\section*{Premises and conventions}

I want the line strengths of an undoped quantum well under a static field perpendicular to its layers. My target is the forbidden line from the second hole level to the first electron level, together with the sum rule that ties it to the allowed line. My premises are these.

\begin{itemize}
\item The well occupies $-L/2<z<L/2$ with infinitely high walls. The static field $F$ points along $+z$, and $e>0$ is the elementary charge.
\item There is one conduction band and one valence band. Each is parabolic, with one isotropic mass, $m_e$ for electrons and $m_h$ for holes. The valence band is full and the conduction band is empty.
\item The Coulomb interaction between electron and hole is left out.
\item Light is polarised in the layer plane. The interband momentum matrix element $p$ along that polarisation does not depend on $F$, on the subband or on the in-plane wavevector $\mathbf k$. Transitions are vertical in $\mathbf k$.
\end{itemize}

An electron has potential energy $+eFz$. A valence electron obeys the envelope equation with kinetic energy $-p_z^2/2m_h$ and the same potential $+eFz$. Reversing the sign of its energy gives the hole energy, so the two envelope Hamiltonians are
\begin{equation}
H_e=-\frac{\hbar^2}{2m_e}\frac{d^2}{dz^2}+eFz,\qquad
H_h=-\frac{\hbar^2}{2m_h}\frac{d^2}{dz^2}-eFz .
\end{equation}
Their normalised eigenfunctions are $e_i$ and $h_j$, with energies $E^e_i$ and $E^h_j$, numbered upwards from 1. I choose all of them real. With the gap $E_g$ taken at $z=0$, the transition energies are
\begin{equation}
E_{ij}(\mathbf k)=E_{ij}+\frac{\hbar^2k^2}{2\mu},\qquad
E_{ij}=E_g+E^e_i+E^h_j,\qquad \frac1\mu=\frac1{m_e}+\frac1{m_h}.
\end{equation}
The optical matrix element is $p\,\langle e_i|h_j\rangle$, and the quantity to follow is
\begin{equation}
w_{ij}(F)=|\langle e_i|h_j\rangle|^2 .
\end{equation}

\section*{The sum rule for strengths}

$H_h$ acts on a finite interval, with a bounded potential and functions that vanish at both ends. This is a regular Sturm--Liouville problem, so its eigenfunctions form a complete orthonormal set on the interval for each value of $F$. The function $e_i$ lives on the same interval. Parseval's theorem then gives
\begin{equation}
\sum_{j=1}^{\infty}w_{ij}(F)=\langle e_i|e_i\rangle=1 .
\end{equation}
At $F=0$ both Hamiltonians have the same eigenfunctions, because the mass scales the energies but does not enter the functions. Hence $w_{ij}(0)=\delta_{ij}$. For the first electron level it follows that
\begin{equation}
1-w_{11}(F)=\sum_{j\ge2}w_{1j}(F).
\end{equation}
What the allowed line loses, the lines that were forbidden at zero field gain.

\section*{From strengths to spectral area}

Let the vector potential be $A_0\cos\omega t$ and let $m_0$ be the free-electron mass. The golden rule gives each pair of states the rate $(2\pi/\hbar)(eA_0/2m_0)^2|p|^2w_{ij}\,\delta(E_{ij}(\mathbf k)-\hbar\omega)$. I collect the sums for electron subband $i$ in
\begin{equation}
S_i(E)=\frac{2}{\mathcal A}\sum_{\mathbf k}\sum_j w_{ij}\,\delta\big(E-E_{ij}(\mathbf k)\big),
\end{equation}
where $\mathcal A$ is the layer area and the 2 counts spin. The absorbed power per area is $\hbar\omega$ times the total rate per area. The intensity in a medium of index $n$ is $\tfrac12 n\varepsilon_0c\,\omega^2A_0^2$. Their ratio, divided by $L$, is the absorption coefficient in the well:
\begin{equation}
\alpha(\omega)=\frac{\pi e^2|p|^2}{n\varepsilon_0 c\,m_0^2\,\omega L}\sum_iS_i(\hbar\omega).
\end{equation}

Now I take a finite set of $N$ in-plane wavevectors, the same set at every field. Integrating over energy removes the delta functions. All terms are non-negative, so the order of sum and integral is free, and
\begin{equation}
\int S_i(E)\,dE=\frac{2}{\mathcal A}\sum_{\mathbf k}\sum_jw_{ij}=\frac{2N}{\mathcal A}.
\end{equation}
The right side does not contain $F$. The contribution of subband $i$ to the area under $n\omega\alpha$ is therefore conserved. Where $n\omega$ may be taken as constant, the same holds for the area under $\alpha$.

For the shape of the spectrum I let $\mathbf k$ fill the plane. Each pair then contributes
\begin{equation}
\frac{2w_{ij}}{(2\pi)^2}\int_0^\infty 2\pi k\,\delta\Big(E-E_{ij}-\frac{\hbar^2k^2}{2\mu}\Big)dk
=\frac{\mu}{\pi\hbar^2}\,w_{ij}\,\theta(E-E_{ij}),
\end{equation}
which is a step of height proportional to $w_{ij}$. The sum rule says that the step heights of one electron subband add up to a field-independent total.

\section*{Where the strength goes in energy}

The function $e_1$ is smooth enough to lie in the domain of $H_h$, since both operators share the boundary conditions and have bounded potentials. The mean transition energy of the $e_1$ series, weighted by strength, is
\begin{equation}
\sum_jw_{1j}E_{1j}=E_g+\langle e_1|H_e+H_h|e_1\rangle
=E_g+\Big(1+\frac{m_e}{m_h}\Big)\langle e_1|T_e|e_1\rangle ,
\end{equation}
with $T_e$ the electron kinetic energy. The terms $\pm eFz$ have cancelled. The zero-field ground state minimises $\langle T_e\rangle$, so this mean cannot fall below its zero-field value. The lowest edge $E_{11}$ behaves in the opposite way. If I use the zero-field ground state as a trial function, its mean $z$ vanishes, and the variational principle shows that neither $E^e_1$ nor $E^h_1$ can rise above its zero-field value. So the first edge does not move up, and the centre of strength does not move down.

\section*{Scaled problem}

I set $u=\pi z/L$, so that $-\pi/2<u<\pi/2$. The energy units are $\epsilon_e=\pi^2\hbar^2/(2m_eL^2)$ for electrons and $\epsilon_h=\pi^2\hbar^2/(2m_hL^2)$ for holes. Then
\begin{equation}
\frac{H_e}{\epsilon_e}=-\frac{d^2}{du^2}+\eta_eu,\qquad
\frac{H_h}{\epsilon_h}=-\frac{d^2}{du^2}-\eta_hu,\qquad
\eta_{e,h}=\frac{2m_{e,h}eFL^3}{\pi^3\hbar^2}.
\end{equation}
The zero-field functions, normalised in $u$, are $\phi_n=\sqrt{2/\pi}\,\sin[n(u+\pi/2)]$ with scaled energies $n^2$.

For the matrix elements of $u$ I write $x=u+\pi/2$ and turn the product of sines into cosines. With $\int_0^\pi x\cos qx\,dx=[(-1)^q-1]/q^2$ for a nonzero integer $q$, and with orthogonality removing the constant $\pi/2$, I get for $m\ne n$
\begin{equation}
\begin{aligned}
U_{mn}&=\frac{(-1)^{m+n}-1}{\pi}\left[\frac1{(m-n)^2}-\frac1{(m+n)^2}\right]\\
&=\frac{4mn\,[(-1)^{m+n}-1]}{\pi(m^2-n^2)^2}.
\end{aligned}
\end{equation}
The diagonal elements vanish because $\phi_n^2$ is even in $u$. In particular $U_{12}=-16/(9\pi)$.

\section*{The forbidden line at low field}

The levels are non-degenerate and the perturbation is bounded, so I may expand in small $F$. To first order, $e_1$ acquires the $\phi_2$ amplitude
\begin{equation}
\frac{\eta_eU_{12}}{1-4}=\frac{16\,\eta_e}{27\pi}.
\end{equation}
To the same order, $h_2$ acquires the $\phi_1$ amplitude
\begin{equation}
\frac{-\eta_hU_{12}}{4-1}=\frac{16\,\eta_h}{27\pi}.
\end{equation}
The hole term has changed sign twice, once through the charge and once through the energy denominator, so the two amplitudes add:
\begin{equation}
\langle e_1|h_2\rangle=\frac{16(\eta_e+\eta_h)}{27\pi}+\dots
=\frac{32\,(m_e+m_h)\,eFL^3}{27\pi^4\hbar^2}+\dots
\end{equation}

Reflection $z\to-z$ turns the Hamiltonians at $F$ into those at $-F$, and each eigenfunction at $F$ into the corresponding one at $-F$, up to a sign. Hence $w_{ij}(-F)=w_{ij}(F)$, odd powers are absent, and
\begin{equation}
w_{12}=\left[\frac{32\,(m_e+m_h)\,eFL^3}{27\pi^4\hbar^2}\right]^2+O(F^4).
\end{equation}

\section*{The loss of the allowed line, in closed form}

I can check the bookkeeping by computing $1-w_{11}$ without the sum over $j$. Let $G$ be the first-order change of the electron ground state per unit $\eta_e$, chosen orthogonal to $\phi_1$. Since $U_{11}=0$, it obeys
\begin{equation}
-G''-G=-u\,\phi_1,\qquad G(\pm\pi/2)=0 .
\end{equation}
With $\phi_1=\sqrt{2/\pi}\cos u$ I try $G=\sqrt{2/\pi}\,(a\,u^2\sin u+b\,u\cos u+c\sin u)$. Inserting it gives
\begin{equation}
a(2\sin u+4u\cos u)-2b\sin u=u\cos u ,
\end{equation}
so $a=b=1/4$, and the boundary condition gives $c=-\pi^2/16$. Thus
\begin{equation}
G=\sqrt{\frac2\pi}\;\frac{(u^2-\pi^2/4)\sin u+u\cos u}{4}.
\end{equation}
This is odd in $u$ and therefore orthogonal to $\phi_1$, as required.

To get the norm I square the numerator and integrate its three parts over the well:
\begin{equation}
\begin{aligned}
\int(u^2-\tfrac{\pi^2}{4})^2\sin^2u\,du&=\frac{\pi^5}{60}-\frac{3\pi}{4},\\
\int2u(u^2-\tfrac{\pi^2}{4})\sin u\cos u\,du&=-\frac{3\pi}{4},\\
\int u^2\cos^2u\,du&=\frac{\pi^3}{24}-\frac{\pi}{4}.
\end{aligned}
\end{equation}
Their sum, multiplied by $(2/\pi)/16$, is
\begin{equation}
g\equiv\langle G|G\rangle=\frac{2\pi^4+5\pi^2-210}{960}.
\end{equation}

The hole ground state has the first-order change $-\eta_hG$. Second-order changes orthogonal to $\phi_1$ do not enter the overlap at order $F^2$. Normalising both states, I find
\begin{equation}
w_{11}=\frac{(1-\eta_e\eta_hg)^2}{(1+\eta_e^2g)(1+\eta_h^2g)}+O(F^4)
=1-(\eta_e+\eta_h)^2g+O(F^4).
\end{equation}
In the original quantities,
\begin{equation}
1-w_{11}=\frac{2\pi^4+5\pi^2-210}{240\,\pi^6}\left[\frac{(m_e+m_h)eFL^3}{\hbar^2}\right]^2+O(F^4).
\end{equation}

The share of this loss that reappears in the $e_1h_2$ line tends at low field to
\begin{equation}
r=\lim_{F\to0}\frac{w_{12}}{1-w_{11}}=\frac{1}{g}\left(\frac{16}{27\pi}\right)^2 .
\end{equation}
Its value is 0.99974, independent of masses, width and field. The remaining lines $e_1h_4,e_1h_6,\dots$ share the rest at this order.

\section*{Illustration: an InGaAs/InAlAs waveguide modulator}

I model an InGaAs well between InAlAs barriers by the infinite well above. All parameters in this section are assumed, so the results belong to the model. The width is 8 nm, the masses are 0.04 and 0.4 free-electron masses for electron and hole, and the field is 30000 V/cm.

The scaled fields are 0.0520 for the electron and 0.520 for the hole. The low-field formula gives
\[
w_{12}=\text{0.0116} .
\]
As a check I diagonalise both scaled Hamiltonians in the first twelve functions $\phi_n$, using $U_{mn}$. This gives $w_{12}$ as 0.0114 and the loss $1-w_{11}$ as 0.0114. The formula and the diagonalised $w_{12}$ agree to better than one twentieth.

The low-field formula climbs well above the diagonalised $w_{12}$ as the field grows beyond the example value. The curves show both, together with the loss $1-w_{11}$, against field for the same width of 8 nm and masses of 0.04 and 0.4 free-electron masses. At high field the loss also pulls ahead of $w_{12}$, and by the sum rule this difference is the strength taken up by the other lines $e_1h_j$ with $j\ge3$.

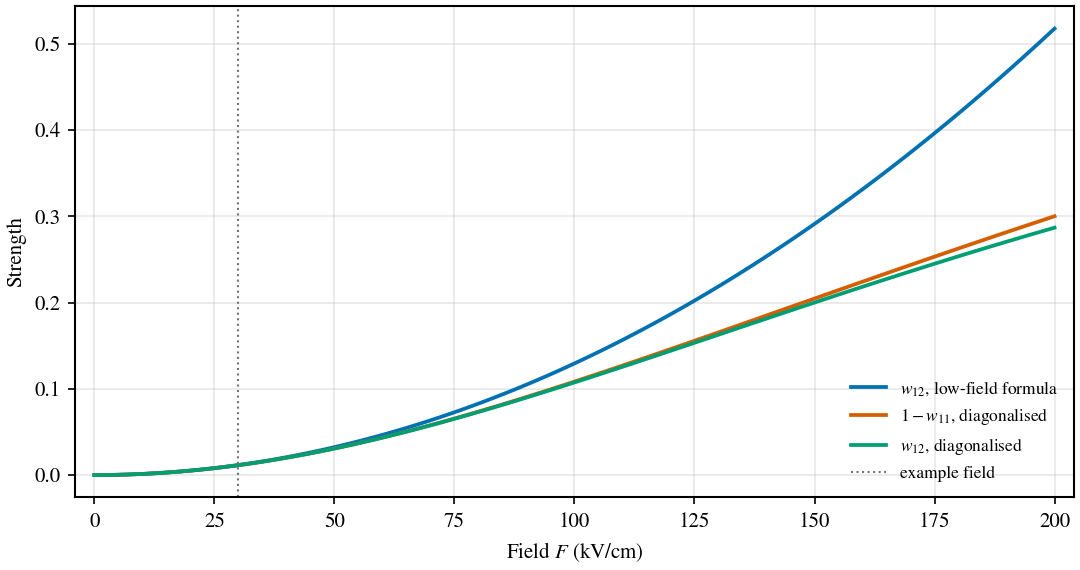

The same diagonalisation puts the $e_1h_1$ edge 0.46 meV below its zero-field position and the $e_1h_2$ edge 44.6 meV above the $e_1h_1$ edge.

For the guide I hold the mode profile and the prefactor of $S_i$ constant over these edges. A step with $w=1$ is assumed to give a modal absorption $K$ of 400 cm$^{-1}$, and the guide length $\ell$ is assumed to be 0.2 mm. A step of strength $w$ then attenuates the guided power by
\begin{equation}
D(w)=\frac{10}{\ln10}\,K\ell\,w
\end{equation}
in decibels. At a photon energy between the first two edges, both with and without field, the field lowers the attenuation by $D(1-w_{11})$, which is 0.398 dB. Above the second edge the forbidden step adds $D(w_{12})$, which is 0.397 dB. Below the $e_1h_3$ edge no other step has yet begun in this model, and the remaining deficit is less than one hundredth of the loss between the first two edges. The strength taken from the allowed step has returned at the forbidden one.